\section*{Acid noise in a nearly saturated resist voxel}

\subsection*{Problem}

I consider a cubic voxel of edge $a=10\ \mathrm{nm}$ at the top of a model chemically amplified resist. Light of wavelength $\lambda=13.5\ \mathrm{nm}$ enters its top face at normal incidence with dose $D=30\ \mathrm{mJ\,cm^{-2}}$. The absorption coefficient is assumed to be $\alpha=0.005\ \mathrm{nm^{-1}}$, and the mean density of acid generators is assumed to be $\rho=0.2\ \mathrm{nm^{-3}}$. The exposure converts a mean fraction $h=0.9$ of the generators to acid, one acid per converted generator.

I want:
\begin{enumerate}
\item the mean number $N$ of absorbed photons and the mean number $G$ of generators;
\item the relative standard deviation of the acid count, split into its generator and photon parts;
\item the relative standard deviation of the count of unconverted generators;
\item whether doubling $G$ or doubling $N$, each at fixed $h$, reduces the acid noise more.
\end{enumerate}

\subsection*{Premises and conventions}

The absorbed photon number $n$ is Poisson distributed with mean $N$. The generator number $M$ is Poisson distributed with mean $G$ and independent of $n$. Each absorbed photon gives every unconverted generator in the voxel the same conversion probability $q$. For given $n$ the generators convert independently of one another. No acid or secondary electron crosses the voxel boundary.

I write $A$ for the acid count and normalise it to the mean loading, so the fluctuating quantity is $\hat h=A/G$, with mean $h$ and standard deviation $\sigma_h$. Fluctuations of the loading $M$ therefore count as acid noise.

\subsection*{Solution}

\paragraph{1. Mean counts.} The photon energy is
\begin{equation}
E_\gamma=\frac{2\pi\hbar c}{\lambda}=91.8\ \mathrm{eV}.
\end{equation}
In matching units the dose is $D=1872\ \mathrm{eV\,nm^{-2}}$, so the incident photon density is $D/E_\gamma=20.4\ \mathrm{nm^{-2}}$. Exponential attenuation over the depth $a$ gives the absorbed fraction
\begin{equation}
\int_0^a \alpha e^{-\alpha z}\,dz=1-e^{-\alpha a}=0.0488.
\end{equation}
Hence
\begin{equation}
N=\frac{D}{E_\gamma}\,a^2\left(1-e^{-\alpha a}\right)=99.4,
\qquad
G=\rho a^3=200.
\end{equation}
The units $\mathrm{nm^{-2}\,nm^2}$ and $\mathrm{nm^{-3}\,nm^3}$ cancel, as they must for counts.

\paragraph{2. Acid noise.} After $n$ absorbed photons a generator is still unconverted with probability $s(n)=(1-q)^n$. This is first-order depletion: each photon removes the same expected fraction of what remains. Averaging over the photon number gives
\begin{equation}
\langle s\rangle=\sum_{n=0}^{\infty}\frac{e^{-N}N^n}{n!}(1-q)^n=e^{-qN}=1-h .
\end{equation}
The given $h$ therefore fixes $q$. With $L=-\ln(1-h)$,
\begin{equation}
q=\frac{L}{N}=\frac{2.30}{99.4}=0.0232.
\end{equation}
The same sum with $(1-q)^2$ in place of $1-q$ gives $\langle s^2\rangle=e^{-2qN+q^2N}$. Subtracting $\langle s\rangle^2$ leaves
\begin{equation}
\mathrm{Var}(s)=(1-h)^2\left(e^{L^2/N}-1\right).
\label{vars}
\end{equation}

Next I hold $n$ fixed and write $p=1-s(n)$. For given $M$ the acid count is binomial, with mean $Mp$ and variance $Mp(1-p)$. Since $M$ has mean and variance $G$,
\begin{equation}
\mathrm{Var}(A\,|\,n)=Gp(1-p)+p^2G=Gp .
\end{equation}
The conditional mean is also $Gp$. The law of total variance adds the average of the conditional variance to the variance of the conditional mean:
\begin{equation}
\mathrm{Var}(A)=Gh+G^2\,\mathrm{Var}(s).
\end{equation}
Dividing by $(Gh)^2$ and inserting \eqref{vars}, I get
\begin{equation}
\left(\frac{\sigma_h}{h}\right)^2=\frac{1}{Gh}+\left(\frac{1-h}{h}\right)^2\left(e^{L^2/N}-1\right).
\label{full}
\end{equation}
For small photon noise, $L^2/N\ll1$, the last bracket becomes $L^2/N$, and
\begin{equation}
\boxed{\left(\frac{\sigma_h}{h}\right)^2=\frac{1}{Gh}+\frac{1}{N}\left[\frac{(1-h)\ln(1-h)}{h}\right]^2}
\label{result}
\end{equation}

Here $L^2/N=0.0533$. The two variance terms are
\begin{align}
\frac{1}{Gh}&=\frac{1}{200\times 0.9}=0.556\,\%,\\
\frac{1}{N}\left[\frac{(1-h)\ln(1-h)}{h}\right]^2&=\frac{(0.256)^2}{99.4}=0.0658\,\%.
\end{align}
Their square roots are the separate contributions to the relative standard deviation: $7.45\,\%$ from the generators and $2.57\,\%$ from the photons. They add in quadrature:
\begin{equation}
\frac{\sigma_h}{h}=7.88\,\%.
\end{equation}
The mean acid count is $Gh=180$, so its standard deviation is $14.2$ acids.

As a check on the expansion, \eqref{full} gives $7.894\,\%$ where \eqref{result} gives $7.883\,\%$.

The photon count itself fluctuates by $1/\sqrt N=10.0\,\%$. Depletion multiplies this by $(1-h)L/h=0.256$ on its way to the acid count. In the limit $h\to0$ the factor tends to 1, and the photon noise passes through undiminished.

\paragraph{3. Unconverted generators.} Let $U=M-A$. The argument for $A$ carries over with $s$ in place of $p$: for given $n$, both the mean and the variance of $U$ are $Gs(n)$. Therefore
\begin{equation}
\left(\frac{\sigma_U}{\langle U\rangle}\right)^2=\frac{1}{G(1-h)}+e^{L^2/N}-1\simeq\frac{1}{G(1-h)}+\frac{L^2}{N}.
\end{equation}
With $\langle U\rangle=G(1-h)=20$, the two terms of the last form are $0.0500$ and $0.0533$, and
\begin{equation}
\frac{\sigma_U}{\langle U\rangle}=32.1\,\%.
\end{equation}
The photon part of the absolute fluctuation is the same for $U$ as for $A$, namely $G(1-h)L/\sqrt N=4.62$ generators. It is small relative to the acid count and much larger relative to the few generators left. Saturation thus steadies the acid count while the unconverted remainder stays noisy.

The mean converted fraction $h$ is varied in the plot through $q$, with $N=99.4$ and $G=200$ held fixed, and the relative standard deviations of both counts are drawn in the small-noise form. As $h$ rises, the acid noise and both its parts fall, while the relative noise of the unconverted generators grows; the two totals cross at $h=1/2$.

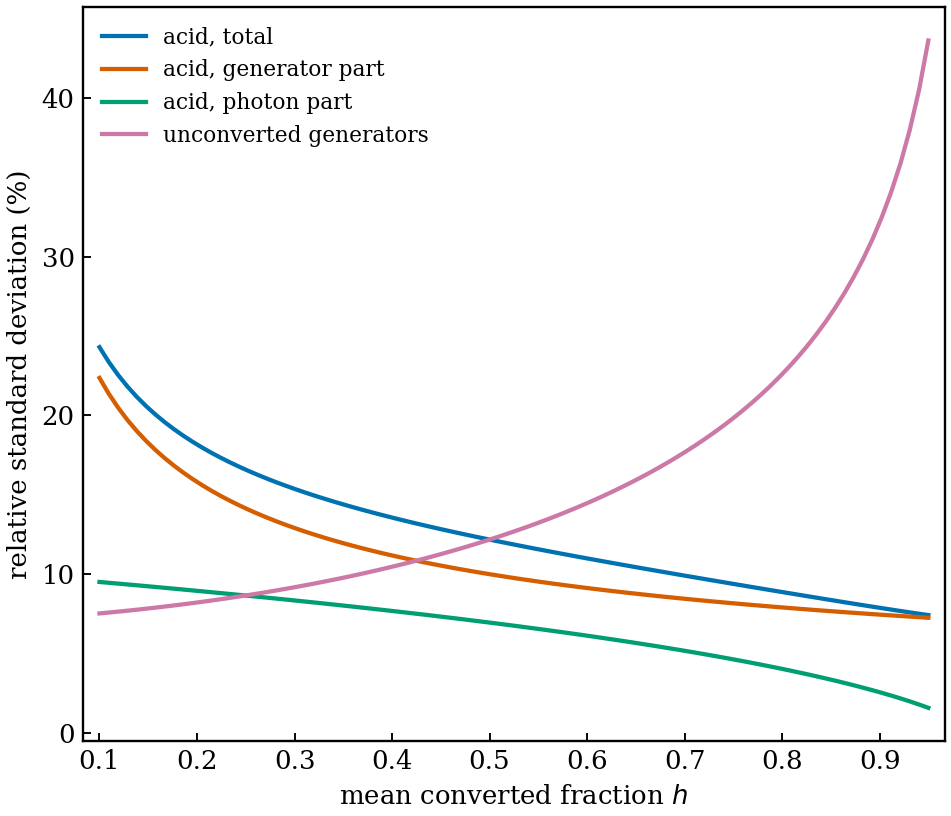

\paragraph{4. Which count to double.} At fixed $h$, doubling $G$ halves the first term of \eqref{result}, and doubling $N$ halves the second. Since $h$ fixes $qN=L$, doubling $N$ requires half the conversion probability per photon. The results are
\begin{align}
G\to2G:&\quad \sigma_h/h=5.86\,\%,\\
N\to2N:&\quad \sigma_h/h=7.67\,\%.
\end{align}
In this model voxel the generator term is the larger one, so doubling the generator loading reduces the acid noise more than doubling the absorbed photons.

\subsection*{Answers}

\begin{enumerate}
\item $N=99.4$ photons and $G=200$ generators.
\item $\sigma_h/h=7.88\,\%$, from $7.45\,\%$ (generators) and $2.57\,\%$ (photons) in quadrature.
\item $\sigma_U/\langle U\rangle=32.1\,\%$.
\item Doubling $G$ reduces the acid noise more.
\end{enumerate}